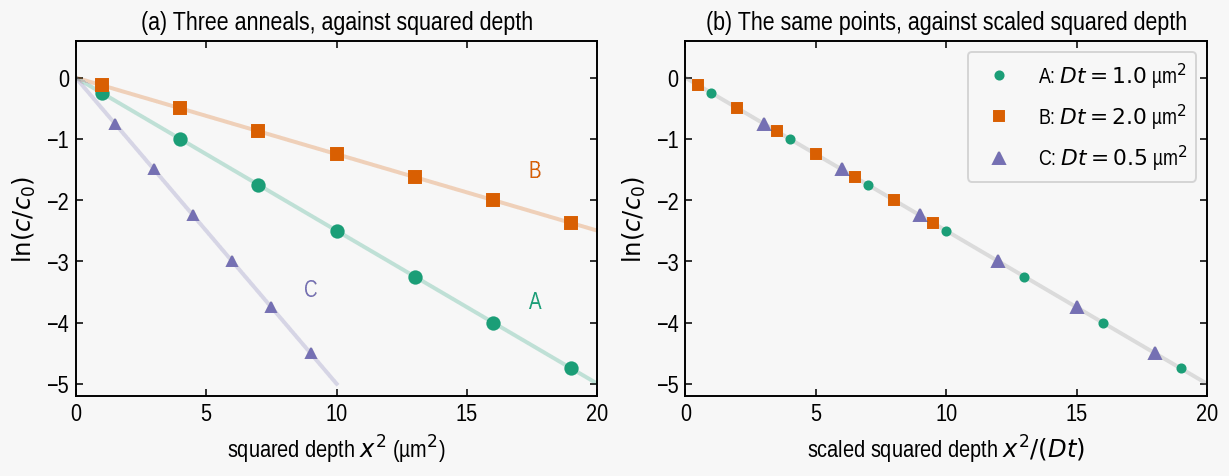

**Need.** A thin tracer layer on a thick crystal must be annealed until the concentration $c$ at depth $x=6$ µm is at least 5 % of the final surface value $c_0$. The temperature is that of anneal A, which lasted $1.0\times10^5$ s. Choose the time $t$.

**Choice.** The target, $x^2=36$ µm², lies beyond the axis of panel (a), so use the common line in (b). These are calculated profiles for constant diffusivity $D$, with no tracer lost through the surface.

Since $\ln 0.05\approx-3.0$, find the purple triangle at that height and read its scaled squared depth, $u$. The condition is

$$Dt\ge\frac{36\ \text{µm}^2}{u}=3.0\ \text{µm}^2 .$$

Anneal A gives $D=1.0\times10^{-5}$ µm²/s, so the minimum is $3.0\times10^5$ s. **Choose $3.6\times10^5$ s, or 100 h.**

**Margin.** The target now sits at $36/3.6=10$. The green circle there lies half a unit above the limit, so $c/c_0$ exceeds the requirement by a factor $e^{0.5}\approx1.6$, bought with 20 % more time. The same margin tolerates a $D$ about 17 % below the assumed value.

If the detector needs absolute concentration, the gain over the minimum anneal is smaller: $c_0$ falls as $1/\sqrt{Dt}$, leaving $e^{0.5}/\sqrt{1.2}\approx1.5$.